# Isolation gained by adding a shunt switch

**Problem.** The off arm of an SOI CMOS single-pole double-throw switch is modelled at 2.4 GHz by a series capacitance $C_\text{off}$ followed by a resistance $R_p$ from the output to ground, the shunt device being on. Source and load are both $Z_0=$ 50 Ω, and the other arm is disconnected. Assumed device values are $C_\text{off}=$ 100 fF and $R_p=$ 5 Ω. Find $|S_{21}|$ and the factor by which the shunt device lowers it.

**Conventions.** Time dependence is $e^{j\omega t}$. With source voltage $V_s$ behind $Z_0$ and load voltage $V_2$, $S_{21}=2V_2/V_s$. Isolation is $-20\log_{10}|S_{21}|$ in dB. Define
$$a=\omega C_\text{off}Z_0,\qquad g=Z_0/R_p .$$

## Solution

**1. Two-node circuit.** Current balance at the input node (voltage $V_1$) and the output node, multiplied by $Z_0$, gives
$$\begin{pmatrix}1+ja&-ja\\-ja&1+g+ja\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=\begin{pmatrix}V_s\\0\end{pmatrix}.$$
The determinant is $(1+ja)(1+g+ja)+a^2=1+g+ja(2+g)$. Hence
$$S_{21}=\frac{2ja}{1+g+ja(2+g)},\qquad |S_{21}|=\frac{2a}{\sqrt{(1+g)^2+a^2(2+g)^2}} .$$

**2. Improvement factor.** Removing the shunt device sets $g=0$, so $|S_{21}|$ becomes $2a/\sqrt{1+4a^2}$. Dividing this by the value with the shunt gives
$$M=\sqrt{\frac{(1+g)^2+a^2(2+g)^2}{1+4a^2}} .$$

**3. General statement.** For $a\ll1$,
$$|S_{21}|\simeq\frac{2a}{1+g}=\frac{2\omega C_\text{off}Z_0R_p}{Z_0+R_p},\qquad M\simeq1+\frac{Z_0}{R_p}.$$
No separate condition on $\omega C_\text{off}R_p$ is needed. Since $(2+g)/(1+g)<2$ for $g>0$, the exact $|S_{21}|$ lies between $1/\sqrt{1+4a^2}$ and 1 times its limiting form. For the improvement,
$$\frac{M^2}{(1+g)^2}=1-\frac{a^2}{1+4a^2}\,\frac{g(4+3g)}{(1+g)^2}.$$
Because $3(1+g)^2-g(4+3g)=3+2g>0$, this ratio lies between $1-3a^2$ and 1 for every $R_p>0$.

The exact isolation with and without the shunt device is compared with its limit for $a\ll1$ as the frequency varies, at fixed $C_\text{off}=$ 100 fF, $R_p=$ 5 Ω and $Z_0=$ 50 Ω. At the marked 2.4 GHz each exact curve nearly coincides with its limit, and the shunt device adds an almost constant number of decibels from there down. Towards higher frequency the exact curves rise above their limits and move closer together, so the shunt device gains less.

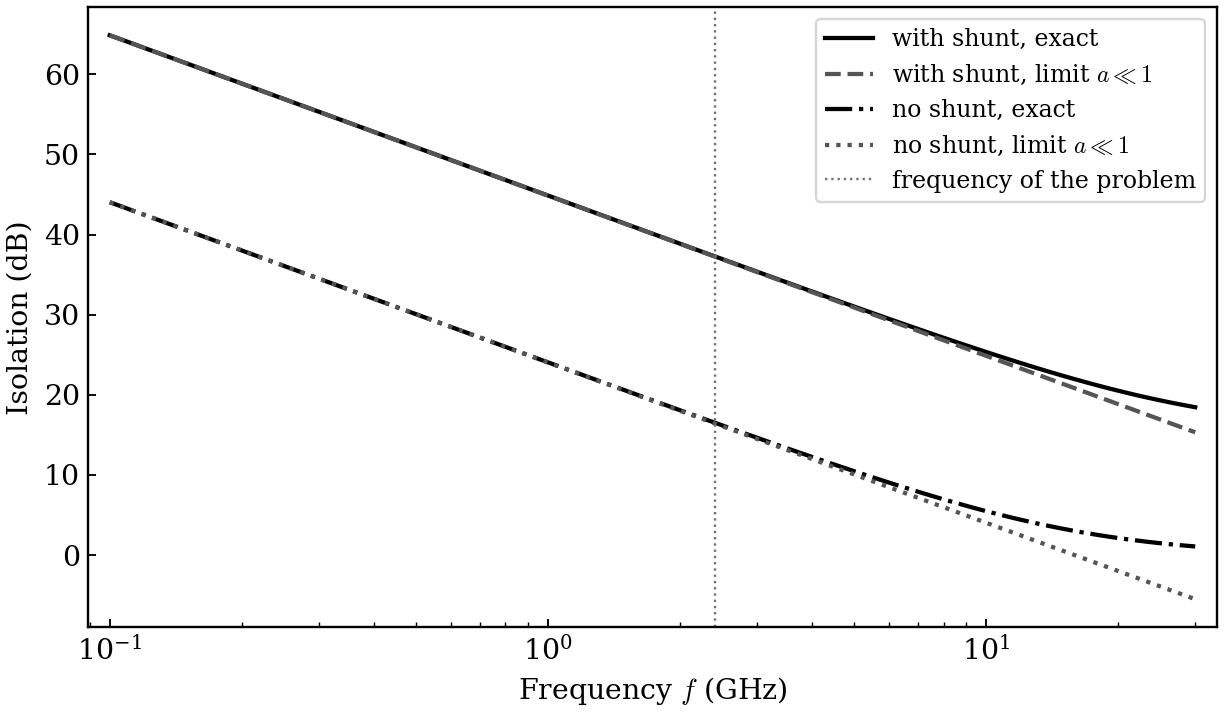

**4. Numbers.** Here $a=$ 0.0754 and $g=$ 10.

| Quantity | Exact model | Limit $a\ll1$ |
|---|---|---|
| Transmission magnitude, no shunt | 0.1491 | 0.1508 |
| Transmission magnitude, with shunt | 0.01366 | 0.01371 |
| Isolation, no shunt (dB) | 16.53 | 16.43 |
| Isolation, with shunt (dB) | 37.29 | 37.26 |
| Voltage improvement factor | 10.91 | 11.00 |
| Improvement (dB) | 20.76 | 20.83 |

The exact factor is below $1+Z_0/R_p$ by 0.78 %.

**5. Other arm switched on.** Let the other arm be an ideal through-connection to a load $Z_0$. It adds 1 to the first diagonal element of the matrix, so
$$S_{21}=\frac{2ja}{2(1+g)+ja(3+g)} .$$
For $a\ll1$ the magnitude is $a/(1+g)$, half the value in step 3. The same halving occurs at $g=0$, so the improvement remains $1+Z_0/R_p$.

**Answer.** For $\omega C_\text{off}Z_0\ll1$, the shunt device lowers the transmitted voltage by the factor $1+Z_0/R_p$, which adds $20\log_{10}(1+Z_0/R_p)$ dB of isolation.